\section*{Inferring the overshoot of the T5 cubic extrapolation}

\subsection*{Data and model}

I want the error of the cubic extrapolation from the triple- and quintuple-zeta pair (T5) for H$_2$O. I have four correlation energies at one geometry, labelled by the cardinal number $X$ of the basis. They are made for this exercise, so what I infer from them belongs to a model and not to the real molecule. All energies and coefficients are in millihartree (m$E_{\mathrm h}$), and the data are rounded to a step $\delta=0.001$~m$E_{\mathrm h}$.

\begin{center}
\begin{tabular}{ccccc}
$X$ & 3 (T) & 4 (Q) & 5 & 6 \\
\hline
$E_X$ & $-269.718$ & $-288.518$ & $-294.644$ & $-297.212$
\end{tabular}
\end{center}

My premise is that the energies before rounding obey
\begin{equation}
E_X=E_\infty+AX^{-3}+BX^{-4}+CX^{-5},\qquad X\ge 3,
\label{eq:model}
\end{equation}
with four unknown constants whose signs I leave open. For a pair $X<Y$ the cubic rule gives the estimate
\begin{equation}
L_{XY}=\frac{Y^3E_Y-X^3E_X}{Y^3-X^3},
\label{eq:rule}
\end{equation}
and I define its residual as $R_{XY}=L_{XY}-E_\infty$. The task is to find $E_\infty$, $A$, $B$, $C$ and $R_{35}$, each with its error.

\subsection*{What the rule leaves behind}

The rule is linear in the energies, reproduces a constant and removes $AX^{-3}$. A further term $DX^{-q}$ therefore adds to the residual
\begin{equation}
D\,\frac{Y^{3-q}-X^{3-q}}{Y^3-X^3}=f_q(t)\,DY^{-q},\qquad
f_q(t)=\frac{1-t^{3-q}}{1-t^3},\qquad t=\frac{X}{Y}.
\label{eq:factor}
\end{equation}
The factor $f_q$ measures the surviving part against the value of the term in the larger basis.

For $q=4$ the numerator on the left is $-(Y-X)/(XY)$, and for $q=5$ it is $-(Y-X)(X+Y)/(X^2Y^2)$. Since $Y^3-X^3=(Y-X)(X^2+XY+Y^2)$, the difference $Y-X$ cancels, whether or not the pair is consecutive:
\begin{equation}
R_{XY}=-b_{XY}B-c_{XY}C,
\label{eq:residual}
\end{equation}
\begin{equation}
b_{XY}=\frac{1}{XY(X^2+XY+Y^2)},\qquad
c_{XY}=\frac{X+Y}{X^2Y^2(X^2+XY+Y^2)}.
\label{eq:bc}
\end{equation}

For general $q>3$ I put $s=t^3$ and $p=q/3-1>0$, which gives $f_q=-(s^{-p}-1)/(1-s)$. The function $s^{-p}$ is strictly convex, so for $0<s<1$ it lies above its tangent at $s=1$, namely $1+p(1-s)$. Hence
\begin{equation}
f_q(t)<1-\frac q3<0,\qquad \lim_{t\to1}f_q(t)=1-\frac q3 .
\label{eq:limit}
\end{equation}
The limit applies when $Y\to\infty$ at fixed $Y-X$. Every power above the third thus survives with its sign reversed. If $A$, $B$ and $C$ are positive, the energies $E_X$ lie above $E_\infty$ while $L_{XY}$ lies below it: the rule overshoots.

For T5, $t=3/5$, and I get $f_4=-0.850$ and $f_5=-2.27$ in place of the asymptotic $-1/3$ and $-2/3$. The fifth-power term is larger in magnitude after this extrapolation than it was in the quintuple-zeta energy.

Both factors drop ever further below their limits as $t$ decreases from 1, and $f_5$ drops much faster than $f_4$. The figure shows \eqref{eq:factor} for $q=4$ and $q=5$ against $t=X/Y$, with the limits \eqref{eq:limit} as horizontal lines. At the marked T5 ratio, $f_4$ is already 2.6 times and $f_5$ 3.4 times its asymptotic value.

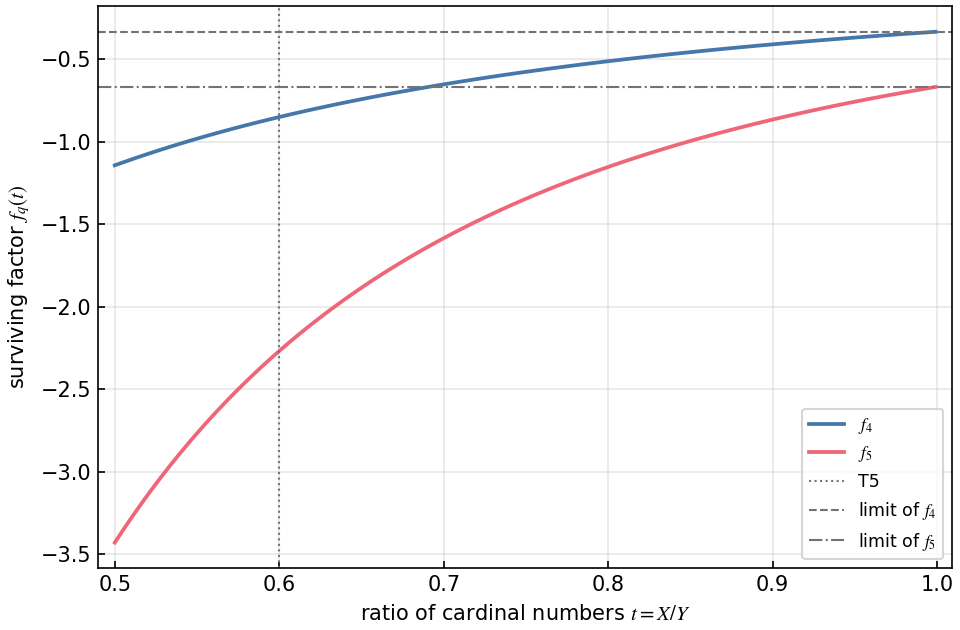

\subsection*{Inversion}

I apply the rule to three pairs that together use all four energies.

\begin{center}
\begin{tabular}{cccc}
pair & $b_{XY}$ & $c_{XY}$ & $L_{XY}$ \\
\hline
3, 4 & $0.00225225$ & $0.00131381$ & $-302.2369$ \\
3, 5 & $0.00136054$ & $0.00072562$ & $-301.5114$ \\
5, 6 & $0.00036630$ & $0.00013431$ & $-300.7395$
\end{tabular}
\end{center}

By \eqref{eq:residual}, differences between these estimates contain neither $E_\infty$ nor $A$:
\begin{equation}
\begin{aligned}
d_1&=L_{35}-L_{34}=m_{11}B+m_{12}C,\\
d_2&=L_{56}-L_{35}=m_{21}B+m_{22}C,
\end{aligned}
\label{eq:system}
\end{equation}
where $m_{11}=b_{34}-b_{35}$, $m_{12}=c_{34}-c_{35}$, $m_{21}=b_{35}-b_{56}$ and $m_{22}=c_{35}-c_{56}$. The data give $d_1=0.72555$ and $d_2=0.77189$~m$E_{\mathrm h}$. The ratios $m_{12}/m_{11}=0.660$ and $m_{22}/m_{21}=0.595$ differ, so the determinant $\mathcal D=m_{11}m_{22}-m_{12}m_{21}$ is nonzero and the solution is unique:
\begin{equation}
B=\frac{m_{22}d_1-m_{12}d_2}{\mathcal D},\qquad
C=\frac{m_{11}d_2-m_{21}d_1}{\mathcal D}.
\label{eq:BC}
\end{equation}
The other two constants follow from \eqref{eq:residual} and from \eqref{eq:model} at $X=5$:
\begin{equation}
E_\infty=L_{35}+b_{35}B+c_{35}C,\qquad
A=5^3(E_5-E_\infty)-\frac B5-\frac{C}{5^2}.
\label{eq:EA}
\end{equation}
I find $E_\infty=-300.503$, $A=623$, $B=434$ and $C=575$~m$E_{\mathrm h}$.

The $B$ term contributes $-0.591$ and the $C$ term $-0.417$~m$E_{\mathrm h}$ to the T5 residual, which totals $R_{35}=-1.008$~m$E_{\mathrm h}$. The unextrapolated $E_5$ lies $5.859$~m$E_{\mathrm h}$ above the limit, so T5 reverses the sign of the error and reduces its magnitude to a fraction $0.17$. With the asymptotic factors of \eqref{eq:limit} I would have obtained $-0.354$~m$E_{\mathrm h}$, less than half of the overshoot.

\subsection*{How the rounding errors carry through}

Each inferred quantity $P$ is linear in the data,
\begin{equation}
P=\sum_{X=3}^{6}w_X^PE_X .
\label{eq:weights}
\end{equation}
I obtain the weight $w_X^P$ by setting $E_X=1$ and the other three energies to zero in \eqref{eq:rule} and \eqref{eq:system}--\eqref{eq:EA}.

For the limit I have an independent route. Multiplying \eqref{eq:model} by $X^5$ leaves $E_\infty X^5$ plus a quadratic in $X$, and a third finite difference removes the quadratic:
\begin{equation}
E_\infty=\frac{6^5E_6-3\cdot5^5E_5+3\cdot4^5E_4-3^5E_3}{N},
\label{eq:third}
\end{equation}
with $N=6^5-3\cdot5^5+3\cdot4^5-3^5=1230$. Both routes give the same weights.

I treat the rounding errors $\epsilon_X$ as independent and uniform on $[-\delta/2,\delta/2]$. Their mean is zero and their variance is $\sigma^2=\delta^2/12$, so $\sigma=0.00029$~m$E_{\mathrm h}$. The error of $P$ is $\sum_Xw_X^P\epsilon_X$, and averaging products of such sums gives
\begin{equation}
\sigma_P^2=\sigma^2\sum_X\bigl(w_X^P\bigr)^2,\qquad
\operatorname{cov}(P,Q)=\sigma^2\sum_Xw_X^Pw_X^Q .
\label{eq:cov}
\end{equation}
The triangle inequality supplies a bound that needs no independence: the error of $P$ cannot exceed $\Delta_P=(\delta/2)\sum_X|w_X^P|$ in magnitude.

\begin{center}
\begin{tabular}{crrrrrr}
$P$ & $w_3^P$ & $w_4^P$ & $w_5^P$ & $w_6^P$ & $\sigma_P$ & $\Delta_P$ \\
\hline
$L_{35}$ & $-0.276$ & $0$ & $1.276$ & $0$ & $0.0004$ & $0.0008$ \\
$E_\infty$ & $-0.198$ & $2.498$ & $-7.622$ & $6.322$ & $0.0029$ & $0.0083$ \\
$R_{35}$ & $-0.078$ & $-2.498$ & $8.897$ & $-6.322$ & $0.0032$ & $0.0089$ \\
$A$ & $252$ & $-2672$ & $6593$ & $-4172$ & $2.4$ & $6.8$ \\
$B$ & $-1852$ & $17780$ & $-40198$ & $24270$ & $14.5$ & $42.1$ \\
$C$ & $3580$ & $-29896$ & $63110$ & $-36794$ & $22.8$ & $66.7$
\end{tabular}
\end{center}

The inferred $A$, $B$, $C$ and $-R_{35}$ each exceed their bound $\Delta_P$. Within \eqref{eq:model}, rounding therefore cannot account for either the common sign of the three coefficients or the overshoot. Passing from $L_{35}$ to $E_\infty$ removes the residual and multiplies the standard error by $7.8$.

The relative standard errors of $B$ and $C$ are $3.3$ and $4.0$ per cent, while that of $R_{35}$ is $0.32$ per cent. To see why, I take the correlation coefficient from \eqref{eq:cov}, $r=\operatorname{cov}(B,C)/(\sigma_B\sigma_C)=-0.9995$, and propagate it through \eqref{eq:residual}:
\begin{equation}
\sigma_{R_{35}}^2=(b_{35}\sigma_B-c_{35}\sigma_C)^2+2(1+r)\,b_{35}c_{35}\,\sigma_B\sigma_C .
\label{eq:cancel}
\end{equation}
With $r$ close to $-1$, the errors of the two contributions, $b_{35}\sigma_B=0.0197$ and $c_{35}\sigma_C=0.0166$~m$E_{\mathrm h}$, largely cancel. Setting $r=0$ would overstate the standard error of the residual by a factor of $8.0$.

\subsection*{Sensitivity to a sixth power}

Four parameters fit any four energies, so these data cannot reveal an additional term $DX^{-6}$. I can still calculate its effect. It adds $D(1/6-3/5+3/4-1/3)=-D/60$ to the numerator of \eqref{eq:third}, so the inferred limit is displaced from the true one by $-D/(60N)$. As $L_{35}$ is fixed by the data,
\begin{equation}
R_{35}^{\mathrm{true}}=R_{35}^{\mathrm{inferred}}-\frac{D}{60N},
\label{eq:sixth}
\end{equation}
apart from rounding. A positive $D$ makes the true overshoot larger than the one I inferred. The displacement equals the standard error of $E_\infty$ at $|D|=218$~m$E_{\mathrm h}$, which is smaller than the inferred $C$. The tabulated errors are thus conditional on \eqref{eq:model}. To cancel the overshoot, $D$ would have to be negative and $130$ times the inferred $C$ in magnitude.

\subsection*{Comparison with the generating model}

The data were produced by rounding \eqref{eq:model} with the assumed parameters $E_\infty=-300.5$, $A=620$, $B=450$ and $C=550$~m$E_{\mathrm h}$, for which \eqref{eq:residual} gives $R_{35}=-1.011$~m$E_{\mathrm h}$. All five inferred values lie within two standard errors of these. From the four rounded energies, with one standard error quoted, I obtain
\begin{equation}
E_\infty=(-300.503\pm0.003)\ \mathrm{m}E_{\mathrm h},\qquad
R_{35}=(-1.008\pm0.003)\ \mathrm{m}E_{\mathrm h}.
\end{equation}